\section{Critical thickness for misfit solitons over a weak interface potential}

\subsection{Model and conventions}

A crystalline film of $N$ atomic layers lies on a rigid substrate whose surface potential has period $b$ along one in-plane direction. The film is described by a row of columns numbered by $n$, each column holding one atom from every layer. The premises are these.

\begin{enumerate}
\item All atoms of a column share one horizontal position $x_n$. Columns move along the row, and the substrate does not deform.
\item Within each layer, neighbouring atoms are joined by a harmonic spring of stiffness $k$ and natural length $a$. The $N$ springs between two columns are stretched equally and act in parallel, so that their joint stiffness is
\begin{equation}
S = Nk .
\label{eq:stiff}
\end{equation}
\item The interface potential acts on the bottom atom of each column. It has minima at integer multiples of $b$ and height $W>0$ from minimum to maximum, and neither $W$ nor $b$ depends on $N$.
\item States are compared at zero temperature and at a fixed number $L$ of columns, while the length of the row is free to adjust.
\end{enumerate}

The misfit is referred to the substrate period,
\begin{equation}
f=\frac{a-b}{b},\qquad a=b(1+f),\qquad f\neq 0 ,
\label{eq:misfit}
\end{equation}
so $f>0$ denotes a film whose natural spacing exceeds $b$. With $x_n=nb+u_n$, the displacement $u_n$ measures the departure from registry. The extension of a spring is $x_{n+1}-x_n-a=u_{n+1}-u_n-fb$, and the energy is
\begin{equation}
U=\sum_n\left[\frac{S}{2}\,(u_{n+1}-u_n-fb)^2+\frac{W}{2}\left(1-\cos\frac{2\pi u_n}{b}\right)\right].
\label{eq:chain}
\end{equation}

The last premise is that $u_n$ varies slowly from one column to the next. Then $n$ may be treated as a continuous variable, the difference $u_{n+1}-u_n$ becomes $u'=du/dn$, and the sum becomes an integral. Since $\tfrac12(1-\cos 2\theta)=\sin^2\theta$,
\begin{equation}
U[u]=\int_0^L\left[\frac{S}{2}(u'-fb)^2+V(u)\right]dn,\qquad V(u)=W\sin^2\frac{\pi u}{b}.
\label{eq:continuum}
\end{equation}
Here $n$ is dimensionless, so $u'$ is a length and $S$ keeps the unit of a spring constant.

The two ends of the row are taken to sit at the same phase of the potential:
\begin{equation}
u(L)=u(0)+mb,\qquad m \text{ an integer}.
\label{eq:winding}
\end{equation}
The $L$ columns then extend over $L+m$ substrate periods. The coherent state is $u=0$ throughout, or an equivalent state shifted by a multiple of $b$. It has $m=0$, one column in each potential minimum, and the energy
\begin{equation}
U_0=\frac{L}{2}\,S f^2b^2 .
\label{eq:coherent}
\end{equation}
The question is for which $N$ this is the lowest energy among all functions $u$ and all integers $m$.

\subsection{Separating the misfit from the profile}

Expanding the square in \eqref{eq:continuum} gives three elastic terms. The term without $u'$ integrates to $U_0$. The cross term is a total derivative and depends on the end values alone:
\begin{equation}
-Sfb\int_0^L u'\,dn=-Sfb\,[u(L)-u(0)]=-Sfb^2m .
\label{eq:cross}
\end{equation}
The energy relative to the coherent state is therefore
\begin{equation}
\Delta U=U-U_0=I[u]-Sfb^2m,\qquad I[u]=\int_0^L\left[\frac{S}{2}u'^2+V(u)\right]dn .
\label{eq:delta}
\end{equation}

The functional $I$ is a sum of non-negative terms and does not contain $f$. For $m=0$ it follows that $\Delta U=I\ge 0$, with equality when $u'=0$ and $V=0$ everywhere, which is the coherent state. Hence no state with $m=0$ can lie below the coherent one, whatever the thickness. A lower state needs $m\neq0$, and \eqref{eq:delta} shows that the misfit favours the $m$ that has the sign of $f$. A film with $f>0$ gains energy by spreading over additional substrate periods, and a film with $f<0$ by contracting over fewer.

\subsection{A lower bound for every profile}

Let $C\ge0$ be a constant with the dimension of energy. For any $u$, the square
\begin{equation}
\frac12\left[\sqrt{S}\,|u'|-\sqrt{2(V+C)}\right]^2\ge0
\label{eq:square}
\end{equation}
gives, after expansion,
\begin{equation}
\frac{S}{2}u'^2+V\;\ge\;\sqrt{2S(V+C)}\;|u'|-C .
\label{eq:pointwise}
\end{equation}
Integrate this over the row. The integral of an absolute value is at least the absolute value of the integral, and $\sqrt{2S(V+C)}\,u'\,dn=\sqrt{2S(V+C)}\,du$. Because $V$ has period $b$ and $u$ changes by $mb$, the integral over $u$ consists of $m$ equal parts, wherever it starts. Thus
\begin{equation}
I[u]\ge |m|\,J(C)-CL,\qquad J(C)=\int_0^b\sqrt{2S\,[V(u)+C]}\;du .
\label{eq:bound}
\end{equation}
With $fm\le|f||m|$, equation \eqref{eq:delta} becomes
\begin{equation}
\Delta U\ge |m|\left[J(C)-S|f|b^2\right]-CL\qquad\text{for every } C\ge0 .
\label{eq:master}
\end{equation}

The function $J$ is continuous and strictly increasing. It is at least $b\sqrt{2SC}$, so it grows without bound, and it starts from
\begin{equation}
U_{\mathrm s}\equiv J(0)=\sqrt{2SW}\int_0^b\sin\frac{\pi u}{b}\,du=\frac{2b}{\pi}\sqrt{2SW}.
\label{eq:solitonenergy}
\end{equation}
Two cases follow, according to whether $S|f|b^2$ lies below or above this starting value.

\subsection{The coherent range}

Suppose first that $S|f|b^2\le U_{\mathrm s}$. Setting $C=0$ in \eqref{eq:master} gives
\begin{equation}
\Delta U\ge|m|\left(U_{\mathrm s}-S|f|b^2\right)\ge0 .
\label{eq:stable}
\end{equation}
No profile lies below the coherent state.

The energy $U_{\mathrm s}$ belongs to a definite object. Equality in \eqref{eq:pointwise} with $C=0$ requires $|u'|=\sqrt{2V/S}$. For increasing $u$ between $0$ and $b$, the angle $\theta=\pi u/b$ then obeys
\begin{equation}
\frac{d\theta}{dn}=\frac{\sin\theta}{\xi},\qquad \xi=\frac{b}{\pi}\sqrt{\frac{S}{2W}} .
\label{eq:firstorder}
\end{equation}
Separation of variables gives $\ln\tan(\theta/2)=(n-n_0)/\xi$, that is,
\begin{equation}
u(n)=\frac{2b}{\pi}\arctan e^{(n-n_0)/\xi}.
\label{eq:soliton}
\end{equation}
This is a misfit soliton: a passage from one registered domain, $u=0$, to the next, $u=b$, over a number of columns set by $\xi$. On an infinite row it has $I=U_{\mathrm s}$. The reflected profile, with $n-n_0$ replaced by $n_0-n$, serves for $f<0$. Thus $U_{\mathrm s}$ is the cost of one soliton, and $S|f|b^2$ is the misfit energy that it releases.

\subsection{The range above the threshold}

Suppose now that $S|f|b^2>U_{\mathrm s}$. Since $J$ rises continuously from $U_{\mathrm s}$ without bound, there is one value $C_*>0$ with
\begin{equation}
J(C_*)=S|f|b^2 .
\label{eq:cstar}
\end{equation}
Putting $C=C_*$ in \eqref{eq:master} removes the bracket and leaves
\begin{equation}
\Delta U\ge -C_*L .
\label{eq:lower}
\end{equation}
It remains to show that this negative value is reached. Equality in \eqref{eq:pointwise} holds for a monotonic profile that satisfies
\begin{equation}
u'=\operatorname{sgn}(f)\sqrt{\frac{2[V(u)+C]}{S}} .
\label{eq:lattice}
\end{equation}
For $C>0$ the right-hand side never vanishes, so $u$ advances by $b$ in magnitude over the finite number of columns
\begin{equation}
\ell(C)=\int_0^b\frac{du}{\sqrt{2[V(u)+C]/S}} ,
\label{eq:spacing}
\end{equation}
and repeats this step periodically. The profile is a regular row of solitons with spacing $\ell$. Each period contributes $J(C)-C\ell$ to $I$, and its energy relative to the coherent state, per column, is
\begin{equation}
g(C)=\frac{J(C)-S|f|b^2}{\ell(C)}-C .
\label{eq:density}
\end{equation}
At $C=C_*$ this equals $-C_*$.

A row of $L$ columns need not hold a whole number of spacings $\ell(C_*)$. For large $L$, take $|m|$ as the integer part of $L/\ell(C_*)$ and choose $C$ such that $\ell(C)=L/|m|$. Such a $C$ exists because $\ell(C)$ decreases continuously from infinity to zero as $C$ runs from zero to infinity. As $L\to\infty$, $L/|m|\to\ell(C_*)$, hence $C\to C_*$ and $g(C)\to-C_*$. Together with \eqref{eq:lower} this proves
\begin{equation}
\lim_{L\to\infty}\frac{\min\Delta U}{L}=-C_*<0 .
\label{eq:ground}
\end{equation}
The coherent state is no longer the lowest, and the regular soliton row attains the lowest energy per column.

\subsection{The critical number of layers}

The two ranges meet where the cost of a soliton equals its misfit gain:
\begin{equation}
\frac{2b}{\pi}\sqrt{2SW}=S|f|b^2 .
\label{eq:balance}
\end{equation}
Division by $b\sqrt S$ and squaring give $8W/\pi^2=Sf^2b^2$. With $S=Nk$ the threshold is
\begin{equation}
\boxed{\,N_c=\frac{8W}{\pi^2kb^2f^2}\,}
\label{eq:result}
\end{equation}
The gain grows as $N$ and the cost as $\sqrt N$, so the coherent state is lowest for $N\le N_c$ and ceases to be so for $N>N_c$. Since $N$ is an integer while $N_c$ need not be, the thickest film with a coherent lowest state has $\lfloor N_c\rfloor$ layers, where the brackets denote the integer part. If $N_c<1$, even a single layer has an incoherent lowest state.

Two consequences clarify the factor $8/\pi^2$. By \eqref{eq:coherent}, the elastic energy per column of the coherent film at threshold is
\begin{equation}
\frac12N_ckf^2b^2=\frac{4W}{\pi^2}.
\label{eq:elastic}
\end{equation}
By contrast, a film that keeps its natural spacing has $u'=fb$, no elastic energy, and the mean potential energy $W/2$ per column. Equating $W/2$ to the coherent elastic energy would put the transition at $W/(kb^2f^2)$, which is larger than $N_c$ by the factor $\pi^2/8$. The coherent state is undercut earlier because solitons leave most columns near potential minima and concentrate the mismatch between them.

The coherent film and the film at its natural spacing are compared with the lowest state by their energies per column of a long row, in units of $W$, as $N$ varies continuously at fixed $k$, $b$, $f$ and $W$. The lowest energy follows the coherent line up to $N_c$ and then bends away below it. Where the coherent line reaches the value for natural spacing, at $N/N_c=$ 1.23, the soliton row already lies below both.

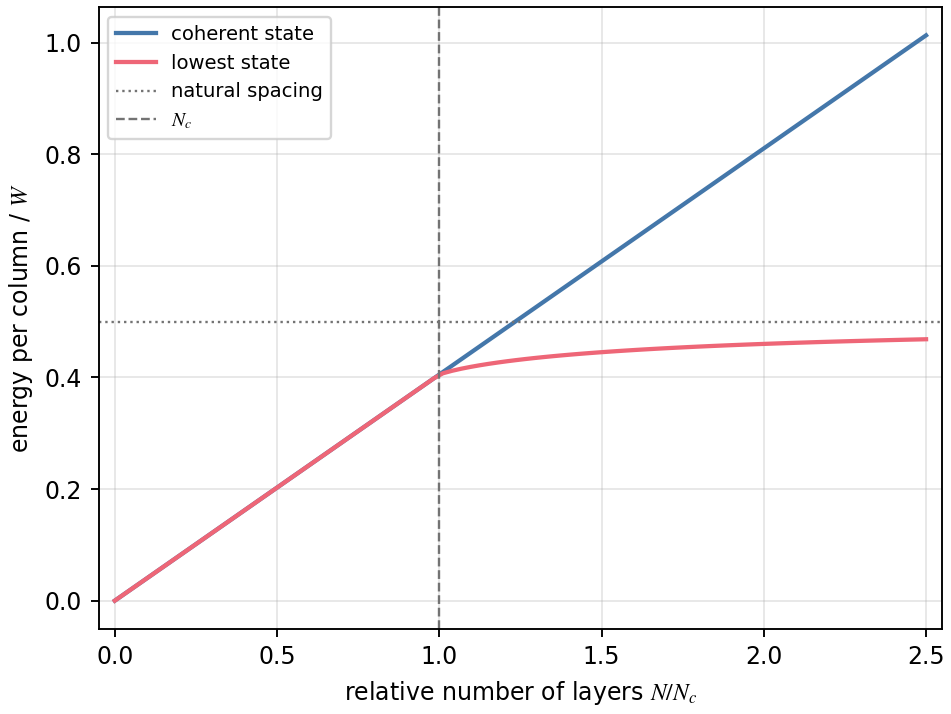

Inserting \eqref{eq:balance} into the definition of $\xi$ gives the soliton width parameter at threshold,
\begin{equation}
\xi_c=\frac{2}{\pi^2|f|},\qquad \xi=\xi_c\sqrt{\frac{N}{N_c}} .
\label{eq:width}
\end{equation}
At threshold the width depends on the misfit alone. A small $|f|$ makes $\xi_c$ large, which is the condition for the slow variation assumed in \eqref{eq:continuum}.

\subsection{Soliton spacing beyond the threshold}

The integrals $J$ and $\ell$ can be expressed by the complete elliptic integrals
\begin{equation}
\mathsf K(\kappa)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-\kappa^2\sin^2\varphi}},\qquad
\mathsf E(\kappa)=\int_0^{\pi/2}\sqrt{1-\kappa^2\sin^2\varphi}\;d\varphi ,
\label{eq:elliptic}
\end{equation}
in which $\kappa$ is the modulus. Set $C=W(1-\kappa^2)/\kappa^2$ with $0<\kappa<1$, and $\pi u/b=\varphi+\pi/2$. Then $\sin^2(\pi u/b)=1-\sin^2\varphi$ and
\begin{equation}
V+C=\frac{W}{\kappa^2}\left(1-\kappa^2\sin^2\varphi\right).
\label{eq:subst}
\end{equation}
As $u$ runs from $0$ to $b$, $\varphi$ runs from $-\pi/2$ to $\pi/2$, and both integrands are even in $\varphi$. Therefore
\begin{equation}
J=U_{\mathrm s}\frac{\mathsf E(\kappa)}{\kappa},\qquad \ell=2\kappa\,\xi\,\mathsf K(\kappa).
\label{eq:jl}
\end{equation}
Since $S|f|b^2/U_{\mathrm s}=\sqrt{N/N_c}$, condition \eqref{eq:cstar} becomes
\begin{equation}
\frac{\mathsf E(\kappa)}{\kappa}=\sqrt{\frac{N}{N_c}} .
\label{eq:kappa}
\end{equation}
Combining this with \eqref{eq:width} and \eqref{eq:jl} gives the spacing in the lowest state,
\begin{equation}
\ell=\frac{4}{\pi^2|f|}\,\mathsf E(\kappa)\,\mathsf K(\kappa).
\label{eq:ell}
\end{equation}

If $N$ is treated as a continuous variable and lowered to $N_c$, then $\kappa\to1$, $\mathsf E\to1$ and $\mathsf K\to\infty$. The spacing diverges, so the soliton density $1/\ell$ starts from zero at the threshold. For $N\gg N_c$, $\kappa\to0$ and both elliptic integrals tend to $\pi/2$, so $\ell\to1/|f|$. The mean of $u'$ is then $\operatorname{sgn}(f)\,b/\ell\to fb$, and the film recovers its natural mean spacing $a$.

\subsection{Illustration: BaTiO$_3$ on graphene-covered SrTiO$_3$}

Consider a tetragonal BaTiO$_3$ film with its $c$ axis normal to the interface. The row runs along an in-plane $a$ axis, and one column unit is one unit cell. The model assumes that the potential felt through the graphene has the period of SrTiO$_3$, and it omits any potential with the period of graphene. The compiled lattice constants are $a=$ 3.994 \AA\ and $c=$ 4.034 \AA\ for BaTiO$_3$ at 300 K (Wikipedia), and $b=$ 3.905 \AA\ for SrTiO$_3$ at room temperature (Zhang, 2017). They enter the zero-temperature model as fixed lengths. The misfit is
\begin{equation*}
f=\frac{a-b}{b}=\text{0.0228} .
\end{equation*}

The remaining parameters are assumed: a stiffness $k=$ 60 N/m per layer and a potential height $W=$ 0.2 eV per column. Equation \eqref{eq:result} then gives
\begin{equation*}
N_c=\frac{8W}{\pi^2kb^2f^2}=\text{5.47} .
\end{equation*}
The lowest state of the model is coherent up to 5 layers. With the bulk value of $c$ assigned to each layer, this is a thickness of 20.2 \AA.

The energy balance on either side confirms the sign. For one isolated soliton, $U_{\mathrm s}-S|f|b^2$ is 0.296 eV at 5 layers and −0.356 eV at 6 layers. In the thicker film, \eqref{eq:kappa} gives $\kappa=$ 0.9874, and \eqref{eq:ell} gives a spacing of 59.6 unit cells between solitons. The energy per column lies 5.16 meV below that of the coherent state.

The continuum premise can be tested with the same numbers. At threshold $\xi_c=$ 8.89 unit cells. Evaluating the discrete sum \eqref{eq:chain}, without its misfit terms, on the profile \eqref{eq:soliton} with $n_0=0$ and $\xi=\xi_c$ gives 0.99982 times $U_{\mathrm s}$. For this profile, replacing the sum by an integral changes the soliton energy by less than one part in a thousand. The critical thickness found here is that of the model with the assumed $k$ and $W$. At fixed $k$, $b$ and $f$ it is proportional to $W$, so halving the interface potential halves $N_c$.